# Effective threshold of a doped, tapered fin

Dear colleague,

The leakage of your bulk silicon fin fixes an effective threshold that lies below the height average of its local thresholds. Below I first set out an attempt that gets this wrong, then repair it.

**Model and conventions.** The fin is n-channel, with height $H$ and with $y$ measured upward from its base. Acceptors diffused from the punch-through stop give a concentration $N(y)$ that falls linearly from $N_\mathrm b$ at the base to $N_\mathrm t$ at the top. The width $w(y)$ falls linearly from $w_\mathrm b$ to $w_\mathrm t$. I divide the fin into independent horizontal slices at a common, fixed drain voltage, with the source grounded. Each slice carries the current per unit height

$$J(y)=J_0\exp\!\left[\frac{V_G-V_T(y)}{v}\right],\qquad v=\frac{nkT}{q},$$

where $q>0$ is the elementary charge. The slope factor $n$ and the reference current $J_0$ are the same for all slices, and $V_G$ is low enough for every slice to obey this law.

I take the local threshold to be linear in doping and width, $V_T=V_0+aN+bw$, with constant $V_0$, $a$ and $b$. Since $N$ and $w$ are linear in $y$,

$$V_T(y)=V_\mathrm m+D\left(\frac12-\frac yH\right),\qquad D=a(N_\mathrm b-N_\mathrm t)+b(w_\mathrm b-w_\mathrm t).$$

Here $V_\mathrm m$ is the threshold at mid-height. The effective threshold $V_\mathrm{eff}$ is that of a uniform fin with the same $H$, $J_0$ and $n$ that carries the same current:

$$I=HJ_0\exp\!\left[\frac{V_G-V_\mathrm{eff}}{v}\right].$$

## The attempt (wrong)

Average the threshold over the height:

$$V_\mathrm{eff}\overset{\text{wrong}}{=}\frac1H\int_0^H V_T(y)\,dy=V_\mathrm m .$$

The current would then be

$$I_\text{wrong}=HJ_0\exp\!\left[\frac{V_G-V_\mathrm m}{v}\right],$$

and the spread $D$ would have no effect on leakage.

## The symptom

Cut the fin in thought at mid-height and apply the same recipe to each half. The mean thresholds of the halves are $V_\mathrm m+D/4$ and $V_\mathrm m-D/4$. With $z=D/(2v)$, their currents add up to

$$\frac{I_\text{wrong}}2\left(e^{-z/2}+e^{z/2}\right)=I_\text{wrong}\cosh\frac z2 .$$

For $D\neq0$ this differs from $I_\text{wrong}$. An imaginary cut through independent slices cannot change their total current, so the recipe contradicts itself.

## The faulty line

The fault is the averaging of $V_T$. Slices in parallel add their currents, so the quantity to average is $e^{-V_T/v}$. The attempt replaced the mean of an exponential by the exponential of the mean. Because the exponential is strictly convex, the two agree only if all slices share one threshold.

## The mended derivation

Add the currents, with $u=y/H$:

$$I=J_0\int_0^H\exp\!\left[\frac{V_G-V_T(y)}{v}\right]dy
=I_\text{wrong}\int_0^1e^{-2z(1/2-u)}\,du .$$

The integral is

$$\int_0^1e^{z(2u-1)}\,du=\frac{e^z-e^{-z}}{2z}=\frac{\sinh z}{z}.$$

Equating this current to that of the uniform fin gives

$$\boxed{V_\mathrm{eff}=V_\mathrm m-\frac{nkT}{q}\ln\frac{\sinh z}{z},\qquad z=\frac{qD}{2nkT}}$$

with $\sinh z/z=1$ at $z=0$. The gate voltage has cancelled, so the spread shifts the exponential characteristic without changing its slope.

The series $\sinh z/z=1+z^2/6+\dots$ has only positive terms in even powers of $z$. Hence $V_\mathrm{eff}<V_\mathrm m$ for $D\ne0$, whichever end has the higher threshold, and $V_\mathrm{eff}=V_\mathrm m$ for $D=0$. To leading order in small $D$, the lowering is $qD^2/(24nkT)$.

The leading-order curve rises increasingly above the full result as $D$ grows. Both curves show the lowering $V_\mathrm m-V_\mathrm{eff}$ against positive $D$, with the temperature fixed at 300 K and an assumed slope factor $n$ = 1.1.

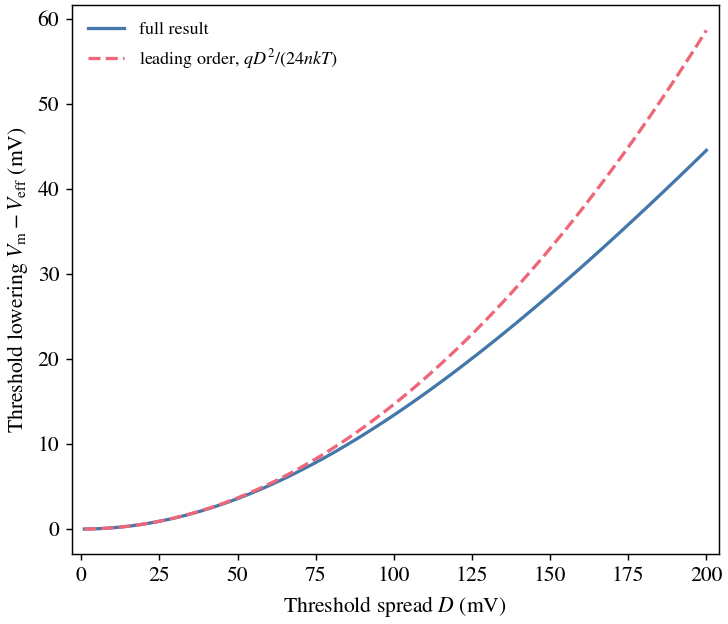

The mended result also passes the cutting test. Repeated halving multiplies $I_\text{wrong}$ by $\cosh(z/2)\cosh(z/4)\cosh(z/8)\cdots$, and this product converges to $\sinh z/z$.

## The size of the error

Take a model fin at 300 K with these values:

| Quantity | Base | Top |
|---|---|---|
| Acceptors (cm⁻³) | 4.5 × 10¹⁸ | 5 × 10¹⁷ |
| Width (nm) | 10 | 6 |

The assumed parameters are $n$ = 1.1, $a$ = 3 × 10⁻²⁰ V cm³ and $b$ = 5 mV/nm. They give $D$ = 140 mV, $v$ = 28.4 mV and $z$ = 2.46.

- **Threshold:** the averaged value is too high by 24.5 mV.
- **Leakage:** at fixed $V_G$ the true model current is 2.36 times $I_\text{wrong}$.
- **Symptom:** a single imaginary cut already raises the wrong recipe's current by a factor of 1.86.

The upper half of the fin carries the fraction

$$\frac{\int_{1/2}^1e^{z(2u-1)}du}{\int_0^1e^{z(2u-1)}du}=\frac1{1+e^{-z}}$$

of the current, here 92.1 percent. In this model, the lightly doped, narrow top therefore dominates the leakage from which you extract the threshold.